\section*{Fermi resonance: polyads and intensity borrowing}

\textbf{Conventions.} Energies are divided by $hc$ and written as wavenumbers. Each vibrational coordinate $q$ and its momentum $p$ are dimensionless, with $[q,p]=i$, $a=(q+ip)/\sqrt2$ and $n=a^\dagger a$. Phases are fixed by $a^\dagger|v\rangle=\sqrt{v+1}\,|v+1\rangle$. A stretch (mode 1) and a bend (mode 2) of a non-rotating molecule have the Hamiltonian
\begin{equation}\label{eq:H}
H=\omega_1\left(n_1+\tfrac12\right)+\omega_2\left(n_2+\tfrac12\right)+V,\qquad V=k\,q_1q_2^2,
\end{equation}
with real $k\neq0$. The detuning is $\delta=\omega_1-2\omega_2$. We assume that, for the states considered, the matrix elements of $\delta\,n_1$ and of $V$ are small compared with $\omega_2$. Energies are taken to first order in $\delta$ and $k$ together, and states to zeroth order. The ratio $\delta/k$ is arbitrary.

\subsection*{Problem 1. The polyad number}

Split $V$ according to the change it produces in $P=2n_1+n_2$. Find the first-order effective Hamiltonian and show that it conserves $P$.

\textbf{Solution.} Insert $q_1=(a_1+a_1^\dagger)/\sqrt2$ and $q_2^2=\tfrac12(a_2^2+a_2^{\dagger2}+2n_2+1)$. Then
\begin{equation}\label{eq:split}
V=\kappa\sum_{m=0,2,4}\left(A_m+A_m^\dagger\right),\qquad \kappa=\frac{k}{2\sqrt2},
\end{equation}
where
\begin{equation}
A_0=a_1^\dagger a_2^2,\qquad A_2=a_1^\dagger(2n_2+1),\qquad A_4=a_1^\dagger a_2^{\dagger2}.
\end{equation}
A factor $a_1^\dagger$ raises $P$ by 2, a factor $a_2^\dagger$ raises it by 1, and a factor $a_2$ lowers it by 1. Hence
\begin{equation}\label{eq:comm}
[P,A_m]=mA_m,\qquad [P,A_m^\dagger]=-mA_m^\dagger .
\end{equation}
Because of the terms with $m=2$ and $m=4$, the full Hamiltonian does not commute with $P$.

Now rewrite \eqref{eq:H} as
\begin{equation}
H=\omega_2\left(P+\tfrac32\right)+\left[\delta\left(n_1+\tfrac12\right)+V\right]
\end{equation}
and take the square bracket as the perturbation. The unperturbed eigenspaces, called polyads, are labelled by the eigenvalue $P=2v_1+v_2$ and are spaced by $\omega_2$. First-order degenerate perturbation theory diagonalises the projection of the perturbation on each polyad. By \eqref{eq:comm} this projection removes $A_2$, $A_4$ and their adjoints. With energies measured from the ground state,
\begin{equation}\label{eq:Heff}
H_{\mathrm{eff}}=\omega_2P+\delta\,n_1+\kappa\left(A_0+A_0^\dagger\right),\qquad [P,H_{\mathrm{eff}}]=0 .
\end{equation}
The remaining coupling exchanges one stretch quantum for two bend quanta.

\subsection*{Problem 2. Coupling to a non-degenerate bend}

Find the matrix of $H_{\mathrm{eff}}$ in a polyad, using the states $|v_1,v_2\rangle$.

\textbf{Solution.} The polyad contains the states $|v_1,P-2v_1\rangle$ with $v_1=0,1,\dots,\lfloor P/2\rfloor$. Their diagonal elements are $\omega_2P+\delta v_1$. The operator $A_0$ raises $v_1$ by one, so the matrix is tridiagonal. From
\begin{equation}
a_1^\dagger|v_1\rangle=\sqrt{v_1+1}\,|v_1+1\rangle,\qquad
a_2^2|v_2+2\rangle=\sqrt{(v_2+2)(v_2+1)}\,|v_2\rangle
\end{equation}
the off-diagonal elements are
\begin{equation}\label{eq:W1}
\langle v_1+1,v_2|H_{\mathrm{eff}}|v_1,v_2+2\rangle
=\frac{k}{2\sqrt2}\sqrt{(v_1+1)(v_2+1)(v_2+2)} .
\end{equation}
Here $v_1$ and $v_2$ each denote the smaller of the two quantum numbers of that mode. The polyads $P=0$ and $P=1$ contain one state each. The first coupled pair is $|1,0\rangle$, $|0,2\rangle$, for which \eqref{eq:W1} gives $k/2$.

\subsection*{Problem 3. Coupling to a degenerate bend}

In a linear molecule let the bend have two components $q_x$, $q_y$ of the same wavenumber $\omega_2$. Its energy is $\omega_2(n_2+1)$ with $n_2=n_x+n_y$, and the coupling is $V=kq_1(q_x^2+q_y^2)$. Find the conserved quantum numbers and the counterpart of \eqref{eq:W1}.

\textbf{Solution.} Introduce the circular operators $a_\pm=(a_x\mp ia_y)/\sqrt2$, which describe two independent oscillators. The bend quantum number and the vibrational angular momentum, in units of $\hbar$, are
\begin{equation}
n_2=n_++n_-,\qquad l=q_xp_y-q_yp_x=n_+-n_- .
\end{equation}
The state $|v_1,v_2,l\rangle$ therefore has $v_\pm=(v_2\pm l)/2$ circular quanta, and the phase convention is applied to these. Since $a_x^2+a_y^2=2a_+a_-$,
\begin{equation}
q_x^2+q_y^2=a_+a_-+a_+^\dagger a_-^\dagger+n_2+1 .
\end{equation}
The decomposition \eqref{eq:split} now holds with
\begin{equation}
A_0=2a_1^\dagger a_+a_-,\qquad A_2=2a_1^\dagger(n_2+1),\qquad A_4=2a_1^\dagger a_+^\dagger a_-^\dagger .
\end{equation}
These operators obey \eqref{eq:comm}, so the effective Hamiltonian is again \eqref{eq:Heff}. Each of them changes $v_+$ and $v_-$ by equal amounts and thus conserves $l$. The matrix splits into blocks of fixed $P$ and $l$, with $P-l$ even. The condition $v_2\geq|l|$ leaves $(P-|l|)/2+1$ states in a block.

Acting on $|v_1,v_2+2,l\rangle$, the operator $A_0$ gives $|v_1+1,v_2,l\rangle$ with the factor $2\sqrt{(v_1+1)(v_++1)(v_-+1)}$, where $v_\pm$ belong to the final state. As $4(v_++1)(v_-+1)=(v_2+2)^2-l^2$,
\begin{equation}\label{eq:W2}
\langle v_1+1,v_2,l|H_{\mathrm{eff}}|v_1,v_2+2,l\rangle
=\frac{k}{2\sqrt2}\sqrt{(v_1+1)\left[(v_2+2)^2-l^2\right]} .
\end{equation}
Thus $(v_2+2)^2-l^2$ replaces $(v_2+1)(v_2+2)$. The pair $|1,0,0\rangle$, $|0,2,0\rangle$ is coupled by $k/\sqrt2$. The states $|0,2,\pm2\rangle$ form blocks of one state and stay at $2\omega_2$.

\subsection*{Problem 4. Levels and states of a dyad}

A dyad is a block of two states: $|b\rangle$ with $v_1=1$ and $|d\rangle$ with $v_1=0$. Their coupling $W$ is given by \eqref{eq:W1} or \eqref{eq:W2}. Diagonalise the block.

\textbf{Solution.} The diagonal elements are $E_b=\omega_2P+\delta$ and $E_d=\omega_2P$. With their mean $\bar E=\omega_2P+\delta/2$, the block is
\begin{equation}
\begin{pmatrix}E_b&W\\ W&E_d\end{pmatrix}
=\bar E\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\frac D2\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix},
\end{equation}
where
\begin{equation}\label{eq:angle}
D=\sqrt{\delta^2+4W^2},\qquad \cos2\theta=\frac{\delta}{D},\qquad \sin2\theta=\frac{2W}{D}.
\end{equation}
The last matrix has the eigenvalues $+1$ and $-1$, with the eigenvectors $(\cos\theta,\sin\theta)$ and $(-\sin\theta,\cos\theta)$. Therefore
\begin{equation}\label{eq:levels}
E_\pm=\bar E\pm\frac D2,
\end{equation}
\begin{equation}\label{eq:states}
|+\rangle=\cos\theta\,|b\rangle+\sin\theta\,|d\rangle,\qquad
|-\rangle=-\sin\theta\,|b\rangle+\cos\theta\,|d\rangle .
\end{equation}
The splitting is $D$. The coupling preserves the mean energy and moves each level outwards by $(D-|\delta|)/2$.

\subsection*{Problem 5. Intensity borrowing}

Transitions are driven by the operator $M=M_0+M_1q_1$, with real constants $M_0$ and $M_1\neq0$. The initial state $|g\rangle$ has $v_1=0$ and the same bend quantum numbers as $|b\rangle$. Intensity means the line strength $S_\pm=|\langle\pm|M|g\rangle|^2$, without frequency or population factors.

(a) Find $S_\pm$. (b) Express $\delta$ and $|W|$ through $D$ and the ratio $R=S_+/S_-$. (c) Find $|W|$ if a further term in $M$ gives $|d\rangle$ a transition moment of its own.

\textbf{Solution.} (a) The state $|g\rangle$ forms a block of one state and is an eigenstate of $H_{\mathrm{eff}}$. Since $q_1$ changes $v_1$ by one and leaves the bend unchanged,
\begin{equation}
\mu_b=\langle b|M|g\rangle=\frac{M_1}{\sqrt2},\qquad \mu_d=\langle d|M|g\rangle=0 .
\end{equation}
We call $|b\rangle$ bright and $|d\rangle$ dark. With $S_0=\mu_b^2$, equation \eqref{eq:states} gives
\begin{equation}\label{eq:S}
S_+=S_0\cos^2\theta=\frac{S_0}{2}\left(1+\frac\delta D\right),\qquad
S_-=S_0\sin^2\theta=\frac{S_0}{2}\left(1-\frac\delta D\right).
\end{equation}
The sum is $S_0$ for any coupling: the intensity gained by one line is borrowed from the other. For $|W|\ll|\delta|$ the weaker line carries the fraction $W^2/\delta^2$, to leading order. For $\delta=0$ the two lines are equally strong.

(b) From \eqref{eq:S},
\begin{equation}\label{eq:R}
R=\cot^2\theta=\frac{D+\delta}{D-\delta}.
\end{equation}
Solving for $\delta$ and inserting it in $4W^2=D^2-\delta^2$ gives $4W^2=4D^2R/(1+R)^2$. Hence
\begin{equation}\label{eq:invert}
\delta=D\,\frac{R-1}{R+1},\qquad |W|=\frac{D\sqrt R}{1+R}.
\end{equation}
Replacing $R$ by $1/R$ reverses $\delta$ and leaves $|W|$ unchanged. The coupling obeys $|W|\leq D/2$, with equality at $R=1$. Its sign is not determined by $D$ and $R$, because both are even in $W$.

(c) Let $\mu_d=t\mu_b$ with real $t=\tan\varphi$. The amplitudes of the upper and lower lines become $\mu_b\cos(\theta-\varphi)/\cos\varphi$ and $-\mu_b\sin(\theta-\varphi)/\cos\varphi$. Thus $R=\cot^2(\theta-\varphi)$, and $\theta=\varphi\pm\arctan(1/\sqrt R)$ modulo $\pi$. The addition theorem applied to $|W|=\tfrac12D|\sin2\theta|$ gives
\begin{equation}
|W|=D\,\frac{\left|(1-t^2)\sqrt R\pm t(R-1)\right|}{(1+t^2)(1+R)} .
\end{equation}
The two solutions reduce to \eqref{eq:invert} for a dark state, $t=0$.

\subsection*{Problem 6. A model of the CO$_2$ dyad}

A model molecule of the CO$_2$ type has a symmetric stretch and a degenerate bend, coupled as in Problem 3. Its Raman lines are driven by an isotropic polarisability of the form $M=M_0+M_1q_1$. Assume that the dyad with $P=2$, $l=0$ lies at $E_-=1285$ cm$^{-1}$ and $E_+=1388$ cm$^{-1}$, and that its intensity ratio is $R=1.5$. These three values are assumed parameters, and the results are those of the model.

(a) Find $|W|$, the unperturbed levels, $|k|$ and the borrowed intensity. (b) Find the dyad with $P=3$, $l=1$, and the lines that reach it from $|0,1,1\rangle$. (c) Find the levels with $P=4$, $l=0$.

\textbf{Solution.} (a) The splitting is $D=103$ cm$^{-1}$ and the mean is $\bar E=1336.5$ cm$^{-1}$. Equation \eqref{eq:invert} gives
\begin{equation}
|W|=50.5\ \mathrm{cm}^{-1},\qquad \delta=20.6\ \mathrm{cm}^{-1}.
\end{equation}
The unperturbed levels are
\begin{equation}
\omega_1=\bar E+\frac\delta2=1346.8\ \mathrm{cm}^{-1},\qquad
2\omega_2=\bar E-\frac\delta2=1326.2\ \mathrm{cm}^{-1},
\end{equation}
so $\omega_2=663.1$ cm$^{-1}$, and the coupling moves each level outwards by 41.2 cm$^{-1}$. By \eqref{eq:W2}, $|k|=\sqrt2\,|W|=71.4$ cm$^{-1}$. The upper line keeps the fraction $R/(1+R)=0.60$ of the stretch intensity, and the lower line borrows the fraction $1/(1+R)=0.40$.

(b) The states are $|1,1,1\rangle$ and $|0,3,1\rangle$. Equation \eqref{eq:W2} with $v_1=0$, $v_2=1$, $l=1$ gives the coupling $k\sqrt8/(2\sqrt2)=k$. The detuning is again $\delta$, so
\begin{equation}
D'=\sqrt{\delta^2+4k^2}=144.2\ \mathrm{cm}^{-1}.
\end{equation}
By \eqref{eq:levels} the levels $3\omega_2+\delta/2\pm D'/2$ lie at 1927.5 and 2071.7 cm$^{-1}$. Subtracting the initial energy $\omega_2$ gives lines at 1264.4 and 1408.6 cm$^{-1}$. By \eqref{eq:R} their intensity ratio, upper to lower, is $(D'+\delta)/(D'-\delta)=1.33$. The larger coupling at the same detuning shares the intensity more evenly than in (a).

How far must the stretch be detuned before the borrowing fades? The plot shows the fractions $S_\pm/S_0$ against $\delta$, with the couplings held at 50.5 cm$^{-1}$ for the dyad $P=2$, $l=0$ and at 71.4 cm$^{-1}$ for the dyad $P=3$, $l=1$. One line dominates only when $|\delta|$ exceeds about twice the coupling, so the region of strong mixing is wider by a factor $\sqrt2$ for $P=3$, and the model's $\delta=20.6$ cm$^{-1}$ lies well inside it for both dyads.

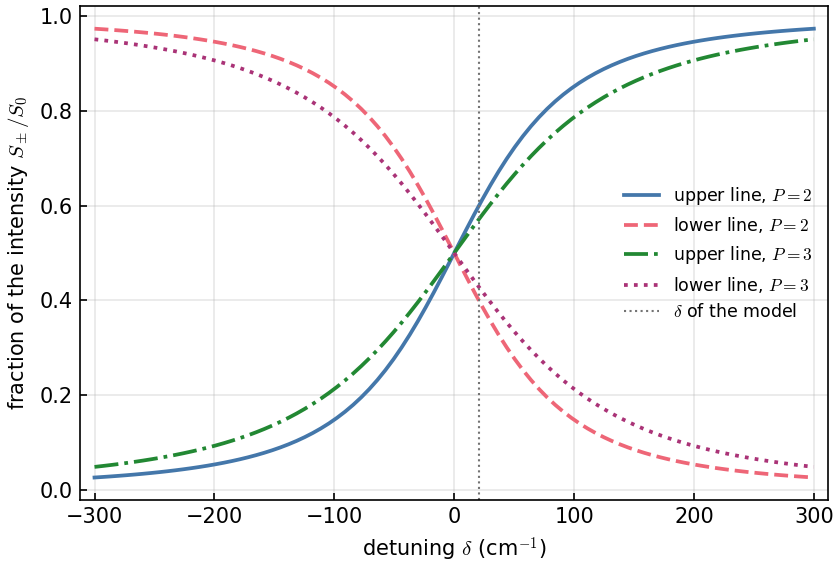

(c) In the basis $|2,0,0\rangle$, $|1,2,0\rangle$, $|0,4,0\rangle$, equation \eqref{eq:W2} gives the couplings $k$ and $\sqrt2\,k$. The block is
\begin{equation}
(4\omega_2+\delta)\begin{pmatrix}1&0&0\\0&1&0\\0&0&1\end{pmatrix}
+\begin{pmatrix}\delta&k&0\\ k&0&\sqrt2\,k\\ 0&\sqrt2\,k&-\delta\end{pmatrix}.
\end{equation}
Writing $E=4\omega_2+\delta+x$ leads to the secular equation
\begin{equation}
x^3-(\delta^2+3k^2)\,x+\delta k^2=0,
\end{equation}
which does not depend on the sign of $k$. With the parameters of (a), its roots are $x=-128.5$, $6.7$ and $121.8$ cm$^{-1}$. The three levels of the model lie at 2544.5, 2679.7 and 2794.8 cm$^{-1}$.